# The dynamical matrix for norm-conserving pseudopotentials

The harmonic frequencies of a crystal follow from the second derivatives of its energy with respect to the atomic positions. With norm-conserving pseudopotentials and plane waves these derivatives split into three parts: the linear response of the electrons, a ground-state average of the second derivative of the pseudopotential, and the Coulomb interaction of the ions.

## Premises and conventions

The crystal has $N$ cells of volume $\Omega$ and periodic boundary conditions. Atom $\kappa$ of cell $\mathbf R$ has mass $M_\kappa$, valence $Z_\kappa$ and position $\mathbf R+\boldsymbol\tau_\kappa+\mathbf u_\kappa(\mathbf R)$, where $\mathbf u$ is the displacement. The indices $\alpha,\beta$ are Cartesian, $\mathbf G$ is a reciprocal lattice vector, and $e^2$ is the squared elementary charge divided by $4\pi\epsilon_0$. Atomic functions are transformed as $v(\mathbf Q)=\int v(\mathbf r)e^{-i\mathbf Q\cdot\mathbf r}d^3r$. We assume the following.

1. The ions move adiabatically on the surface $E$ given by the minimum of the Kohn–Sham free energy at fixed electron number and temperature $T$. The minimum varies smoothly with the displacements, and $E$ is expanded to second order about a periodic equilibrium.
2. The electrons are spin degenerate, with no magnetic field or spin–orbit coupling. Exchange and correlation are a local functional of the valence density, without a core charge.
3. Each ion carries a rigid norm-conserving pseudopotential. The orbitals are therefore orthonormal in the ordinary scalar product, and their squared moduli give the valence density with no augmentation charge.
4. The basis consists of the plane waves $\langle\mathbf r|\mathbf K\rangle=e^{i\mathbf K\cdot\mathbf r}/\sqrt{N\Omega}$ below a fixed cutoff. It does not depend on the displacements.
5. The phonon wave vector $\mathbf q$ is allowed by the boundary conditions and is not a reciprocal lattice vector.

The pseudopotential of an ion at the origin has the Kleinman–Bylander (KB) form

$$\hat v_\kappa=v_\kappa(r)+\sum_{lm}|p_{\kappa lm}\rangle\,d_{\kappa l}\,\langle p_{\kappa lm}| ,\tag{1}$$

with a local part $v_\kappa$, real projectors $p_{\kappa lm}$ of angular momentum $l,m$, and real strengths $d_{\kappa l}$. The sum of these operators over all ions is $V$. In the neutral crystal the divergent Coulomb terms at zero wave vector cancel among the electron–ion, Hartree and ion–ion energies. Their finite remainder is independent of the displacements, so they are omitted.

Define the derivative along a displacement wave, and with it the force-constant matrix:

$$\partial^{\mathbf q}_{\kappa\alpha}=\sum_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}\frac{\partial}{\partial u_{\kappa\alpha}(\mathbf R)},\qquad C_{\kappa\alpha,\kappa'\beta}(\mathbf q)=\frac1N\,\partial^{-\mathbf q}_{\kappa\alpha}\,\partial^{\mathbf q}_{\kappa'\beta}E .\tag{2}$$

Derivatives are taken at $\mathbf u=0$, and the phase contains $\mathbf R$ without $\boldsymbol\tau_\kappa$. Since the second derivatives of $E$ are real and symmetric, $C(\mathbf q)$ is Hermitian. Inserting $u_{\kappa\alpha}(\mathbf R)=M_\kappa^{-1/2}\xi_{\kappa\alpha}e^{i(\mathbf q\cdot\mathbf R-\omega t)}$ into Newton's equations gives

$$\sum_{\kappa'\beta}D_{\kappa\alpha,\kappa'\beta}\,\xi_{\kappa'\beta}=\omega^2\xi_{\kappa\alpha},\qquad D_{\kappa\alpha,\kappa'\beta}=\frac{C_{\kappa\alpha,\kappa'\beta}(\mathbf q)}{\sqrt{M_\kappa M_{\kappa'}}} .\tag{3}$$

The matrix $D$ is the dynamical matrix. Below, $X^{\mathbf q}_{\kappa\alpha}$ abbreviates $\partial^{\mathbf q}_{\kappa\alpha}X$. For a Hermitian operator $X$, the adjoint of $X^{\mathbf q}_{\kappa\alpha}$ is $X^{-\mathbf q}_{\kappa\alpha}$.

## Differentiating the energy

Let $\rho$ be the one-electron density matrix summed over spin, and $n(\mathbf r)=\langle\mathbf r|\rho|\mathbf r\rangle$ the density. Then

$$E=\min_\rho\Big\{\mathrm{Tr}\Big[\rho\Big(-\frac{\hbar^2\nabla^2}{2m_e}+V\Big)\Big]+E_{\rm Hxc}[n]-TS[\rho]\Big\}+E_{\rm ion},\tag{4}$$

where $E_{\rm Hxc}$ is the Hartree and exchange-correlation energy and $S$ the entropy of independent fermions. At the minimum $\rho=2f(H)$, with $f$ the Fermi function and

$$H=-\frac{\hbar^2\nabla^2}{2m_e}+V+\frac{\delta E_{\rm Hxc}}{\delta n(\mathbf r)} .$$

In the undisplaced crystal $H$ has Bloch eigenstates $|\psi_{j\mathbf k}\rangle=\sum_{\mathbf G}c_{j\mathbf k}(\mathbf G)|\mathbf k+\mathbf G\rangle$, normalized to one, with energies $\varepsilon_{j\mathbf k}$ and occupations $f_{j\mathbf k}$ between 0 and 1.

By premises 3 and 4, neither the constraints on $\rho$ nor the space in which it acts depend on the displacements. The expression in braces is stationary under allowed changes of $\rho$, so the change of $\rho$ drops out of the first derivative. This is the Hellmann–Feynman theorem:

$$\partial^{\mathbf q}_{\kappa'\beta}E=\mathrm{Tr}\big[\rho\,\partial^{\mathbf q}_{\kappa'\beta}V\big]+\partial^{\mathbf q}_{\kappa'\beta}E_{\rm ion}.$$

It holds for displaced configurations too, and may be differentiated again. The product rule gives $C=C^{(1)}+C^{(2)}+C^{\rm ion}$, with

$$C^{(1)}=\frac1N\mathrm{Tr}\big[\rho^{-\mathbf q}_{\kappa\alpha}V^{\mathbf q}_{\kappa'\beta}\big],\qquad C^{(2)}=\frac1N\mathrm{Tr}\big[\rho\,\partial^{-\mathbf q}_{\kappa\alpha}\partial^{\mathbf q}_{\kappa'\beta}V\big],\tag{5}$$

and $C^{\rm ion}$ given by (2) with $E_{\rm ion}$ in place of $E$. The second-order change of $\rho$ does not appear.

## Derivatives of the pseudopotential

Translating an operator by $\mathbf s$ multiplies its matrix element between $\langle\mathbf K|$ and $|\mathbf K'\rangle$ by $e^{-i(\mathbf K-\mathbf K')\cdot\mathbf s}$, whether the operator is local or not. Hence

$$\langle\mathbf K|V|\mathbf K'\rangle=\frac1N\sum_{\mathbf R\kappa}e^{-i(\mathbf K-\mathbf K')\cdot[\mathbf R+\mathbf u_\kappa(\mathbf R)]}\,V_\kappa(\mathbf K,\mathbf K'),$$

where, from (1),

$$V_\kappa(\mathbf K,\mathbf K')=\frac{e^{-i(\mathbf K-\mathbf K')\cdot\boldsymbol\tau_\kappa}}{\Omega}\Big[v_\kappa(|\mathbf K-\mathbf K'|)+\sum_{lm}d_{\kappa l}\,p_{\kappa lm}(\mathbf K)\,p^*_{\kappa lm}(\mathbf K')\Big].\tag{6}$$

All dependence on the displacements is in the exponential, and each derivative brings down $-i(\mathbf K-\mathbf K')_\alpha$. The lattice sum $\Delta(\mathbf Q)=N^{-1}\sum_{\mathbf R}e^{-i\mathbf Q\cdot\mathbf R}$ equals 1 when $\mathbf Q$ is a reciprocal lattice vector and 0 for the other allowed wave vectors. Therefore

$$\langle\mathbf K|V^{\mathbf q}_{\kappa\alpha}|\mathbf K'\rangle=-i(\mathbf K-\mathbf K')_\alpha\,V_\kappa(\mathbf K,\mathbf K')\,\Delta(\mathbf K-\mathbf K'-\mathbf q).\tag{7}$$

The first derivative takes a Bloch state at $\mathbf k$ to $\mathbf k+\mathbf q$.

Each term of $V$ depends on the position of a single atom. A second derivative thus vanishes unless both derivatives act on the same atom in the same cell. The phases $e^{-i\mathbf q\cdot\mathbf R}$ and $e^{i\mathbf q\cdot\mathbf R}$ then cancel, leaving

$$\langle\mathbf K|\partial^{-\mathbf q}_{\kappa\alpha}\partial^{\mathbf q}_{\kappa'\beta}V|\mathbf K'\rangle=-\delta_{\kappa\kappa'}(\mathbf K-\mathbf K')_\alpha(\mathbf K-\mathbf K')_\beta\,V_\kappa(\mathbf K,\mathbf K')\,\Delta(\mathbf K-\mathbf K').\tag{8}$$

This operator conserves $\mathbf k$ and is independent of $\mathbf q$.

## The response term

The electrons respond to the self-consistent perturbation

$$H^{\mathbf q}_{\kappa\alpha}=V^{\mathbf q}_{\kappa\alpha}+\int W(\mathbf r,\mathbf r')\,n^{\mathbf q}_{\kappa\alpha}(\mathbf r')\,d^3r',\qquad W=\frac{\delta^2E_{\rm Hxc}}{\delta n(\mathbf r)\,\delta n(\mathbf r')} .\tag{9}$$

By lattice periodicity, every first-order quantity acquires the same phase $e^{i\mathbf q\cdot\mathbf R}$ as the displacement wave under a lattice translation. So $H^{\mathbf q}_{\kappa\alpha}$ also takes $\mathbf k$ to $\mathbf k+\mathbf q$. The chemical potential is unchanged by translations, and premise 5 then makes its first-order shift zero.

To vary $f(H)$, consider first a power: $\delta(H^s)=\sum_{r=0}^{s-1}H^r\,\delta H\,H^{s-1-r}$. Between eigenstates of energies $\varepsilon'$ and $\varepsilon$, the geometric sum multiplies the element of $\delta H$ by $(\varepsilon'^s-\varepsilon^s)/(\varepsilon'-\varepsilon)$. The rule extends to polynomials by linearity. It extends to $f$ because, in a finite basis, a polynomial can match $f$ and its derivative at every eigenvalue. Thus

$$\langle\psi_{j'\mathbf k+\mathbf q}|\rho^{\mathbf q}_{\kappa\alpha}|\psi_{j\mathbf k}\rangle=2\Lambda_{j'j}\,h^{\kappa\alpha}_{j'j},\qquad \Lambda_{j'j}=\frac{f_{j'\mathbf k+\mathbf q}-f_{j\mathbf k}}{\varepsilon_{j'\mathbf k+\mathbf q}-\varepsilon_{j\mathbf k}},\tag{10}$$

where $h^{\kappa\alpha}_{j'j}=\langle\psi_{j'\mathbf k+\mathbf q}|H^{\mathbf q}_{\kappa\alpha}|\psi_{j\mathbf k}\rangle$, and $\Lambda$ means $df/d\varepsilon$ when the energies coincide. Inserting the adjoint of (10) into (5) gives

$$C^{(1)}=\frac2N\sum_{\mathbf kjj'}\Lambda_{j'j}\,\big(h^{\kappa\alpha}_{j'j}\big)^*\,\langle\psi_{j'\mathbf k+\mathbf q}|V^{\mathbf q}_{\kappa'\beta}|\psi_{j\mathbf k}\rangle .\tag{11}$$

One matrix element is screened and the other is bare.

Time reversal halves this sum. By premise 2 and the reality of (1), $H$ and $V$ have real symmetric kernels in position space for any displacements. We may therefore choose $\psi_{j,-\mathbf k}=\psi^*_{j\mathbf k}$, and the kernels of $H^{\mathbf q}_{\kappa\alpha}$ and $V^{\mathbf q}_{\kappa\alpha}$ are symmetric. It follows that

$$\langle\psi_{j,-\mathbf k}|V^{\mathbf q}_{\kappa\alpha}|\psi_{j',-\mathbf k-\mathbf q}\rangle=\langle\psi_{j'\mathbf k+\mathbf q}|V^{\mathbf q}_{\kappa\alpha}|\psi_{j\mathbf k}\rangle ,$$

and likewise for $H^{\mathbf q}_{\kappa\alpha}$. These two transitions have their initial and final energies interchanged, which leaves $\Lambda$ unchanged. Each downward transition in (11) thus contributes as much as its upward partner. With the step function $\theta$, taking $\theta(0)=1/2$, define

$$|\delta\psi^{\kappa\alpha}_{j\mathbf k}\rangle=\sum_{j'}\theta(\varepsilon_{j'\mathbf k+\mathbf q}-\varepsilon_{j\mathbf k})\,\Lambda_{j'j}\,h^{\kappa\alpha}_{j'j}\,|\psi_{j'\mathbf k+\mathbf q}\rangle .\tag{12}$$

Keeping the upward transitions and doubling them, both in (11) and in the density obtained from (10), we find

$$C^{(1)}=\frac4N\sum_{j\mathbf k}\langle\delta\psi^{\kappa\alpha}_{j\mathbf k}|V^{\mathbf q}_{\kappa'\beta}|\psi_{j\mathbf k}\rangle,\qquad n^{\mathbf q}_{\kappa\alpha}(\mathbf r)=4\sum_{j\mathbf k}\psi^*_{j\mathbf k}(\mathbf r)\,\delta\psi^{\kappa\alpha}_{j\mathbf k}(\mathbf r).\tag{13}$$

One factor of 2 comes from spin and the other from time reversal. Equations (9), (12) and (13) form a closed linear problem for the first-order density.

For an insulator at $T\to0$, $\Lambda$ vanishes between two valence states and between two conduction states. Then $j$ runs over the valence bands, and $\delta\psi$ is the first-order orbital projected on the conduction bands. With $P_c$ the projector on those bands, (12) is the solution in their subspace of the Sternheimer equation

$$(H-\varepsilon_{j\mathbf k})\,|\delta\psi^{\kappa\alpha}_{j\mathbf k}\rangle=-P_c\,H^{\mathbf q}_{\kappa\alpha}|\psi_{j\mathbf k}\rangle .$$

For a metal, the occupations enter through $\Lambda$ in (12).

If $2\mathbf q$ is a reciprocal lattice vector, the phases in (2) are $\pm1$ and $C^{(1)}$ is real. It can then be written as $(2/N)\sum\langle\delta\psi|V^{\mathbf q}|\psi\rangle+\text{c.c.}$ At general $\mathbf q$ that expression gives the real part of $C^{(1)}$, while (13) gives the full complex matrix.

## The second-derivative term

Inserting (8) into (5) gives

$$C^{(2)}=-\delta_{\kappa\kappa'}\frac2N\sum_{j\mathbf k}f_{j\mathbf k}\sum_{\mathbf G\mathbf G'}c^*_{j\mathbf k}(\mathbf G)\,(\mathbf K-\mathbf K')_\alpha(\mathbf K-\mathbf K')_\beta\,V_\kappa(\mathbf K,\mathbf K')\,c_{j\mathbf k}(\mathbf G'),$$

with $\mathbf K=\mathbf k+\mathbf G$ and $\mathbf K'=\mathbf k+\mathbf G'$. The two parts of (6) split it as $C^{(2)}=\delta_{\kappa\kappa'}(C^{\rm loc}+C^{\rm KB})$.

The local part depends on $\mathbf G$ and $\mathbf G'$ through their difference. At fixed difference, the remaining sums produce a Fourier coefficient of the ground-state density $n(\mathbf r)=\sum_{\mathbf G}n(\mathbf G)e^{i\mathbf G\cdot\mathbf r}$, namely

$$n(\mathbf G)=\frac{2}{N\Omega}\sum_{j\mathbf k}f_{j\mathbf k}\sum_{\mathbf G'}c_{j\mathbf k}(\mathbf G'+\mathbf G)\,c^*_{j\mathbf k}(\mathbf G').$$

Therefore

$$C^{\rm loc}_{\kappa,\alpha\beta}=-\sum_{\mathbf G\ne0}G_\alpha G_\beta\,n^*(\mathbf G)\,v_\kappa(G)\,e^{-i\mathbf G\cdot\boldsymbol\tau_\kappa}.\tag{14}$$

In the separable part the double sum factorizes. For each state and each projector define

$$\{B,\;B_\alpha,\;B_{\alpha\beta}\}=\frac1{\sqrt\Omega}\sum_{\mathbf G}\{1,\;K_\alpha,\;K_\alpha K_\beta\}\;p^*_{\kappa lm}(\mathbf K)\,e^{i\mathbf K\cdot\boldsymbol\tau_\kappa}\,c_{j\mathbf k}(\mathbf G).$$

Multiplying out $(\mathbf K-\mathbf K')_\alpha(\mathbf K-\mathbf K')_\beta$ gives the four terms $B^*_{\alpha\beta}B-B^*_\alpha B_\beta-B^*_\beta B_\alpha+B^*B_{\alpha\beta}$. They form two complex-conjugate pairs, so

$$C^{\rm KB}_{\kappa,\alpha\beta}=-\frac4N\sum_{j\mathbf k}f_{j\mathbf k}\sum_{lm}d_{\kappa l}\,\mathrm{Re}\big[B^*_{\alpha\beta}B-B^*_\alpha B_\beta\big].\tag{15}$$

Both (14) and (15) are built from the ground state, and one evaluation serves for every $\mathbf q$.

## The ion term

For a pair potential $\phi(\mathbf x)$, the force constant between two different atoms is $-\partial_\alpha\partial_\beta\phi$ at their separation. The on-site constant is minus the sum of all the others, because a rigid translation leaves the energy unchanged. Hence

$$C^{\rm ion}_{\kappa\alpha,\kappa'\beta}(\mathbf q)=A_{\kappa\alpha,\kappa'\beta}(\mathbf q)-\delta_{\kappa\kappa'}\sum_{\kappa''}A_{\kappa\alpha,\kappa''\beta}(0),\tag{16}$$

where $A(\mathbf q)=-\sum_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}\partial_\alpha\partial_\beta\phi$, evaluated at $\mathbf x=\mathbf R+\boldsymbol\tau_{\kappa'}-\boldsymbol\tau_\kappa\ne0$ with $\phi=Z_\kappa Z_{\kappa'}e^2/x$.

Following Ewald, write $1/x=\mathrm{erf}(\eta x)/x+\mathrm{erfc}(\eta x)/x$ with any $\eta>0$. The first part is smooth and has the transform $4\pi e^{-Q^2/4\eta^2}/Q^2$. Its term at $\mathbf x=0$ may be added to $A$, since that term is independent of $\mathbf q$ and cancels in (16). Poisson summation of the smooth part then gives

$$A_{\kappa\alpha,\kappa'\beta}(\mathbf q)=Z_\kappa Z_{\kappa'}e^2\Big[\frac{4\pi}{\Omega}\sum_{\mathbf Q=\mathbf q+\mathbf G\ne0}\frac{Q_\alpha Q_\beta}{Q^2}\,e^{-Q^2/4\eta^2}e^{i\mathbf Q\cdot(\boldsymbol\tau_\kappa-\boldsymbol\tau_{\kappa'})}-\sum_{\mathbf R,\;\mathbf x\ne0}e^{i\mathbf q\cdot\mathbf R}\,\partial_\alpha\partial_\beta\frac{\mathrm{erfc}(\eta x)}{x}\Big].\tag{17}$$

## Result

Under premises 1 to 5, the dynamical matrix is (3) with

$$\boxed{C_{\kappa\alpha,\kappa'\beta}(\mathbf q)=\frac4N\sum_{j\mathbf k}\langle\delta\psi^{\kappa\alpha}_{j\mathbf k}|V^{\mathbf q}_{\kappa'\beta}|\psi_{j\mathbf k}\rangle+\delta_{\kappa\kappa'}\big(C^{\rm loc}_{\kappa,\alpha\beta}+C^{\rm KB}_{\kappa,\alpha\beta}\big)+C^{\rm ion}_{\kappa\alpha,\kappa'\beta}(\mathbf q)}\tag{18}$$

The first term is fixed by (7), (9), (12) and (13), the second by (14) and (15), and the third by (16) and (17).

## Illustration: aluminium with an empty core

Model aluminium as a face-centred cubic crystal with one ion per cell, of mass $M$ = 26.98 amu. The valence $Z$ = 3, the cubic lattice constant $a$ = 4.05 Å and the core radius $r_c$ = 0.6 Å are assumed parameters, and $\Omega=a^3/4$. Ashcroft's empty-core potential is zero for $r<r_c$ and $-Ze^2/r$ outside. It has no projectors, so $C^{\rm KB}=0$. Removing the core region from the Coulomb transform gives

$$-\frac{4\pi Ze^2}{Q^2}+\frac{4\pi Ze^2}{Q}\int_0^{r_c}\sin Qr\,dr=-\frac{4\pi Ze^2}{Q^2}\cos Qr_c .$$

We take $v(Q)$ to be this transform times $g(Q)=e^{-(Q/Q_d)^4}$, which rounds the core edge, with an assumed $Q_d$ = 9 Å⁻¹. The model further takes an infinite crystal, a complete basis, $T\to0$ and local exchange without correlation. It keeps $C$ to second order in $v$.

Since $C^{(1)}$ already contains two factors of $v$, its orbitals are those of free electrons, with Fermi wave number $k_F=(3\pi^2Z/\Omega)^{1/3}$. Summing (10) over plane waves and integrating over angles gives the Lindhard response, with $y=Q/2k_F$:

$$\chi_0(Q)=-\frac{m_ek_F}{\pi^2\hbar^2}L(y),\qquad L(y)=\frac1{2y}\int_0^1t\ln\Big|\frac{y+t}{y-t}\Big|dt=\frac12+\frac{1-y^2}{4y}\ln\Big|\frac{1+y}{1-y}\Big| .$$

The exchange energy per volume is $-\tfrac34(3/\pi)^{1/3}e^2n^{4/3}$. Its second derivative with respect to $n$ is $-\pi e^2/k_F^2$, so $W(Q)=4\pi e^2/Q^2-\pi e^2/k_F^2$. By (9), a bare potential $\delta V$ induces $\delta n=\chi_0(\delta V+W\delta n)$, that is, $\delta n=\chi\,\delta V$ with $\chi=\chi_0/(1-W\chi_0)$.

According to (7), the Fourier components of $V^{\mathbf q}_\alpha$ are $-iQ_\alpha v(Q)/\Omega$ at $\mathbf Q=\mathbf q+\mathbf G$. The ground-state density needed in (14) is, to first order, $n(\mathbf G)=\chi(G)v(G)/\Omega$. Equations (5) and (14) become

$$C^{(1)}_{\alpha\beta}=-M\omega_p^2\sum_{\mathbf Q=\mathbf q+\mathbf G}\frac{Q_\alpha Q_\beta}{Q^2}F(Q),\qquad C^{(2)}_{\alpha\beta}=M\omega_p^2\sum_{\mathbf G\ne0}\frac{G_\alpha G_\beta}{G^2}F(G).\tag{19}$$

Here $\omega_p^2=4\pi Z^2e^2/M\Omega$ defines the ionic plasma frequency, and

$$F(Q)=-\frac{Q^2v^2\chi}{4\pi Z^2e^2}=g^2\cos^2(Qr_c)\,\frac{\lambda L}{y^2+\lambda(1-y^2)L},\qquad\lambda=\frac1{\pi k_Fa_0},$$

with $a_0$ the Bohr radius. As $\mathbf q\to0$, the $\mathbf G\ne0$ terms of $C^{(1)}$ cancel $C^{(2)}$. The $\mathbf G=0$ term cancels what remains of (16), because $F\to1$. All three branches are therefore acoustic.

The parameters give $k_F$ = 1.75 Å⁻¹, $\lambda$ = 0.344 and $\omega_p/2\pi$ = 29.8 THz. Take the zone-boundary point X, $\mathbf q=(2\pi/a)(1,0,0)$. In units of $2\pi/a$, the components of $\mathbf G$ are all even or all odd, and those of $\mathbf Q$ are (odd, even, even) or (even, odd, odd). These sets are invariant under a change of sign of any component and under interchange of the last two. So $C$ is diagonal, with one longitudinal mode and two degenerate transverse modes.

The empty core makes $F(Q)$ fall from 1 to a zero at $Q=\pi/2r_c$ = 2.62 Å⁻¹, followed by a weak second maximum. The plot compares $F$ for $r_c$ = 0.6 Å and $Q_d$ = 9 Å⁻¹ with that of a point ion ($r_c=0$, $g=1$) at the same $k_F$. The zero lies close to the shortest reciprocal lattice vectors, of length 2.69 Å⁻¹, so these add little to $C^{(2)}$ in (19), while $F$ is still large at the shortest $\mathbf Q$ that enters $C^{(1)}$ at X.

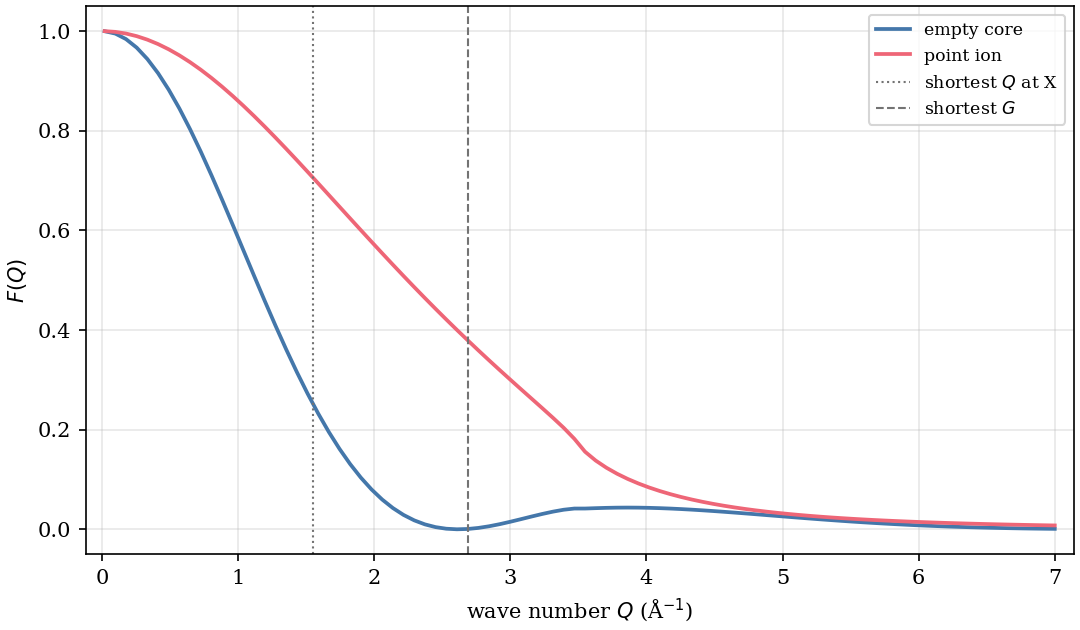

We sum (17) and (19) over components of magnitude up to 9, with $\eta=4/a$ and nearest neighbours in the real-space sum. The table gives the diagonal elements in units of $M\omega_p^2$; their sum is $\omega^2/\omega_p^2$.

| Mode at X | $C^{\rm ion}$ | $C^{(1)}$ | $C^{(2)}$ | $\omega^2/\omega_p^2$ | $\omega/2\pi$ (THz) |
|---|---|---|---|---|---|
| Longitudinal | 0.6782 | -1.0683 | 0.4708 | 0.0807 | 8.47 |
| Transverse | 0.1609 | -0.6056 | 0.4708 | 0.0261 | 4.82 |

The ion term alone would give 24.5 THz and 12.0 THz, so the electrons lower both frequencies of the model. For each mode the negative response term outweighs the ion term, and $\omega^2$ is positive because of the $\mathbf q$-independent second-derivative term $C^{(2)}$.